QUESTION

Second-order desorption: how much coverage is left at the peak, and why is ln(θ₀Tp²) against 1/Tp nearly a straight line?

Nitrogen atoms on a W(100) surface recombine and leave as N₂ while the crystal is heated at a constant rate. I describe the loss of atoms by −dθ/dt = ν₂θ² exp(−E/(RT)), with constant ν₂ and E. What fraction of the initial coverage θ₀ remains at the temperature Tp where the desorption rate is largest? How does Tp move when θ₀ is changed? And why should a plot of ln(θ₀Tp²) against 1/Tp have the slope E/R?

ANSWER

With ε = RTp/E, the coverage at the peak is

θp = θ₀(1/2 + ε) to first order in ε.

The slope of ln(θ₀Tp²) against 1/Tp lies between E/R and (E/R)(1 + 2ε²). Its relative departure from E/R is therefore of second order in ε. The derivation below gives both statements with bounds on the remainder.

1. Premises and conventions

(a) θ is the number of adsorbed N atoms per surface W atom. It obeys

−dθ/dt = r, with r = ν₂θ² exp(−E/(RT)).   (1)

Since θ is a pure number, ν₂ has the unit 1/s. The rate r counts atoms. The number of N₂ molecules leaving per surface W atom and unit time is r/2, which has its maximum at the same temperature as r.

(b) E > 0 and ν₂ > 0 depend on neither θ nor T. E is a molar energy and R is the gas constant.

(c) Nothing adsorbs during heating, and the temperature rises linearly, dT/dt = β > 0, with the same β for every θ₀.

(d) The ramp is first taken to start at T = 0 with coverage θ₀. Section 7 removes this idealisation.

(e) Inside logarithms, temperatures are divided by 1 K and squared temperatures by 1 K². This shifts a plot by a constant and leaves its slope unchanged.

The reduced variable is x = E/(RT). At the peak, x = E/(RTp) = 1/ε.

2. The coverage during the ramp

By (c), dθ/dt = β dθ/dT, so (1) becomes

dθ/dT = −(ν₂/β) θ² exp(−E/(RT)).

Dividing by −θ² turns the left side into d(1/θ)/dT. Integration from 0 to T gives

1/θ(T) = 1/θ₀ + (ν₂/β) J(T), where J(T) = ∫₀ᵀ exp(−E/(RT′)) dT′.   (2)

To evaluate J, substitute T′ = E/(Ru), so that dT′ = −E/(Ru²) du. The limits T′ = 0 and T′ = T become u = ∞ and u = x:

J(T) = (E/R) ∫ₓ^∞ exp(−u)/u² du.

Now put u = x + s and take out the factor exp(−x)/x². Because E/(Rx²) = RT²/E,

J(T) = (RT²/E) exp(−x) G(x),

G(x) = ∫₀^∞ exp(−s)/(1 + s/x)² ds.   (3)

With the abbreviation

A(T) = (ν₂/β)(RT²/E) exp(−E/(RT)),   (4)

equation (2) reads

1/θ = 1/θ₀ + A G.   (5)

No approximation has been made so far.

3. Bounds on G

For y > 0, bringing the terms to a common denominator gives

1/(1 + y)² − 1 + 2y = y²(3 + 2y)/(1 + y)².

The right side is positive. It is also smaller than 3y², because 3 + 2y < 3(1 + y)². Hence

1 − 2y < 1/(1 + y)² < 1 − 2y + 3y².

Set y = s/x, multiply by exp(−s) and integrate over s from 0 to ∞. The integrals of exp(−s), s exp(−s) and s² exp(−s) are 1, 1 and 2, so

1 − 2/x < G(x) < 1 − 2/x + 6/x².   (6)

Two more properties follow from (3). The integrand is positive and smaller than exp(−s) for s > 0, so 0 < G < 1. Differentiation under the integral gives

G′(x) = (2/x²) ∫₀^∞ s exp(−s)/(1 + s/x)³ ds.

The integral is positive and smaller than ∫₀^∞ s exp(−s) ds = 1. Therefore

0 < G′(x) < 2/x².   (7)

4. The peak condition

The maximum of r is also the maximum of ln r = ln ν₂ + 2 ln θ − E/(RT). Its derivative along the ramp is

d ln r/dT = (2/θ) dθ/dT + E/(RT²) = −2(ν₂/β) θ exp(−E/(RT)) + E/(RT²).

By (4), (ν₂/β) exp(−E/(RT)) = A E/(RT²). Hence

d ln r/dT = (E/(RT²)) (1 − 2Aθ).   (8)

The rate rises while Aθ < 1/2 and falls while Aθ > 1/2. To see how often Aθ passes through 1/2, divide (5) by A:

1/(Aθ) = 1/(θ₀A) + G.

As T grows from 0 to ∞, A grows from 0 to ∞, so the first term on the right falls from ∞ to 0. At the same time x falls from ∞ to 0. By (7), G then falls too. Its limit for x → 0 is 0, because the integrand x² exp(−s)/(x + s)² tends to 0 for each s > 0 and stays below exp(−s), so that the dominated convergence theorem applies. Thus 1/(Aθ) falls steadily from ∞ to 0 and equals 2 at one temperature. There is one peak, and it obeys

Aθ = 1/2 at T = Tp.   (9)

5. The coverage at the peak

Multiply (5) by θ:

1 = θ/θ₀ + AθG.

At the peak, (9) replaces Aθ by 1/2, which leaves

θp/θ₀ = 1 − G(x)/2, with x = E/(RTp).   (10)

This is exact under the premises. Inserting the bounds (6), with 1/x = ε, gives

1/2 + ε − 3ε² < θp/θ₀ < 1/2 + ε.   (11)

So θp = θ₀(1/2 + RTp/E) to first order in RTp/E, and the first-order formula overestimates θp/θ₀ by less than 3ε². Since G < 1, equation (10) also shows that more than half of the initial coverage is still present at the peak.

The first-order formula lies above the exact fraction (10), and the gap widens as ε grows: at ε = 0.1 the formula gives 0.600 and the exact result is 0.578. Both are plotted against ε = RTp/E together with the lower bound in (11). No other parameter has to be fixed, because θp/θ₀ depends on ε alone.

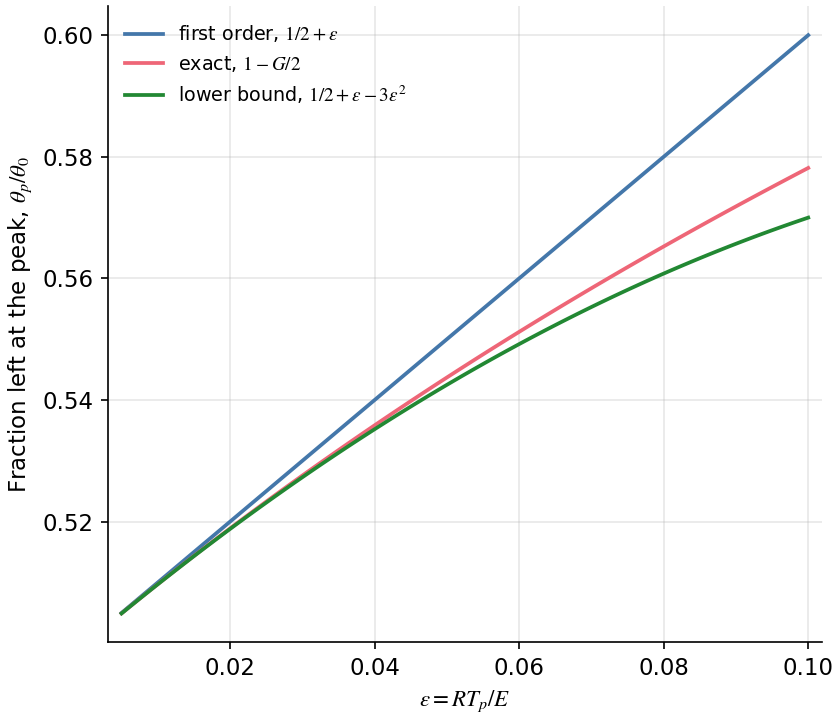

6. The plot and the peak shift

Write (9) as 2Aθp = 1 and insert θp = θ₀(2 − G)/2 from (10). This gives θ₀A(2 − G) = 1. With A from (4),

θ₀ (ν₂/β)(RTp²/E) exp(−x)(2 − G(x)) = 1.

Solving for θ₀Tp² and taking the logarithm:

ln(θ₀Tp²) = ln(βE/(ν₂R)) + E/(RTp) − ln(2 − G(x)).   (12)

The first term on the right is the same for all θ₀. The second is linear in 1/Tp with slope E/R. The third causes the curvature. By (10) it equals −ln(2θp/θ₀), or −ln(1 + 2ε) when the first-order coverage is used.

To find the slope, differentiate (12) with respect to 1/Tp. Since x = E/(RTp), dx/d(1/Tp) = E/R, and

d ln(θ₀Tp²)/d(1/Tp) = (E/R) S, with S = 1 + G′(x)/(2 − G(x)).   (13)

Here 2 − G > 1, and (7) bounds G′ by 0 and 2/x² = 2ε². Therefore

1 < S < 1 + 2ε².   (14)

The term −ln(2 − G) shifts the line at first order in ε but tilts it at second order. This is why the plot is nearly straight.

The bound carries over to a line drawn through two points. By the mean value theorem, its slope equals the slope (13) at some intermediate peak temperature. The energy obtained by multiplying it by R thus lies between E and E(1 + 2ε²), with ε taken at the hotter of the two peaks.

The shift of the peak itself follows from the same equation. Put ln(θ₀Tp²) = ln θ₀ + 2 ln Tp in (12) and differentiate with respect to ln Tp. Because dx/d ln Tp = −x,

d ln θ₀/d ln Tp = −xS − 2.

Taking the reciprocal and using dTp = Tp d ln Tp,

dTp/d ln θ₀ = −Tp/(2 + xS).   (15)

The sign is negative: a larger initial coverage moves the peak to lower temperature. With S replaced by 1, its value at leading order by (14), the shift becomes

dTp/d ln θ₀ ≈ −RTp²/(E + 2RTp).   (16)

The factor Tp² in the plotted quantity matters at first order. If ln θ₀ alone is plotted against 1/Tp, the term −2 ln Tp = 2 ln(1/Tp) adds 2Tp to the slope:

d ln θ₀/d(1/Tp) = (E/R)S + 2Tp.   (17)

An energy read from that slope exceeds E by more than 2RTp, a relative excess of more than 2ε. Including Tp² reduces the relative excess to less than 2ε².

7. A ramp that starts at a finite temperature

Let the ramp start at T₀ > 0 with coverage θ₀. For T ≥ T₀ the integral in (2) then runs from T₀ to T, and

1/θ(T) = 1/θ₀ + (ν₂/β)[J(T) − J(T₀)].

This is equation (2) with θ₀ replaced by θ₀*, where

1/θ₀* = 1/θ₀ − (ν₂/β)J(T₀), or θ₀* = θ₀/(1 − η), with η = θ₀(ν₂/β)J(T₀).

If η < 1 and the resulting Tp lies above T₀, all results above hold with θ₀* in place of θ₀. From (3), (4) and G < 1,

η < θ₀A(T₀).   (18)

This bound tests premise (d) for a given ramp.

8. Numerical illustration: N₂ from atomic nitrogen on a model W(100) surface

The model uses an assumed activation energy E = 300 kJ/mol and an assumed prefactor ν₂ = 10¹³ 1/s. The heating rate is β = 10 K/s, the ramp starts at T₀ = 300 K, and the four initial coverages are 0.05, 0.1, 0.2 and 0.4. The temperatures and coverages computed here are those of the model.

For the calculation, let Λ = ν₂E/(βR), a pure number. Since RTp²/E = E/(Rx²), the peak equation θ₀A(2 − G) = 1 takes the form

x + 2 ln x − ln(2 − G(x)) = ln(θ₀Λ).   (19)

Integrating ∫ₓ^∞ exp(−u)/u² du by parts gives a form of G suited to evaluation:

G(x) = x − x² exp(x) E₁(x), where E₁(x) = ∫ₓ^∞ exp(−u)/u du.

For θ₀ = 0.2, the right side of (19) is ln(θ₀Λ) = 36.515. The root is x = 29.786, which gives ε = 1/x = 0.03357 and Tp = E/(Rx) = 1211.3 K. The same steps for all four coverages, with θp/θ₀ from (10), yield:

θ₀ = 0.05: Tp = 1266.4 K, θp/θ₀ = 0.5318, 1/2 + RTp/E = 0.5351
θ₀ = 0.1: Tp = 1238.3 K, θp/θ₀ = 0.5312, 1/2 + RTp/E = 0.5343
θ₀ = 0.2: Tp = 1211.3 K, θp/θ₀ = 0.5306, 1/2 + RTp/E = 0.5336
θ₀ = 0.4: Tp = 1185.5 K, θp/θ₀ = 0.5300, 1/2 + RTp/E = 0.5329

The peak moves down in temperature as θ₀ rises, as (15) requires. Doubling θ₀ from 0.1 to 0.2 lowers Tp by 26.9 K. Formula (16), evaluated at the first of these peaks and multiplied by ln 2, gives 27.6 K.

Condition (18) justifies the lower limit of the integral. For the largest coverage it gives η < 5.8 × 10⁻⁴¹, and η is smaller for the other three because it is proportional to θ₀. All four peaks lie above T₀.

Finally, treat the first and last peaks as data and recover the energy from the line through their two points:

E(line) = R [ln(θ₀Tp²)₄ − ln(θ₀Tp²)₁] / [(1/Tp)₄ − (1/Tp)₁] = 300.54 kJ/mol.

The input was 300 kJ/mol, and the upper bound E(1 + 2ε²) at the hotter peak is 300.74 kJ/mol. The recovered value lies between them, as derived. Omitting Tp² and using ln θ₀ alone gives 320.91 kJ/mol from the same two peaks, which shows the first-order excess predicted by (17).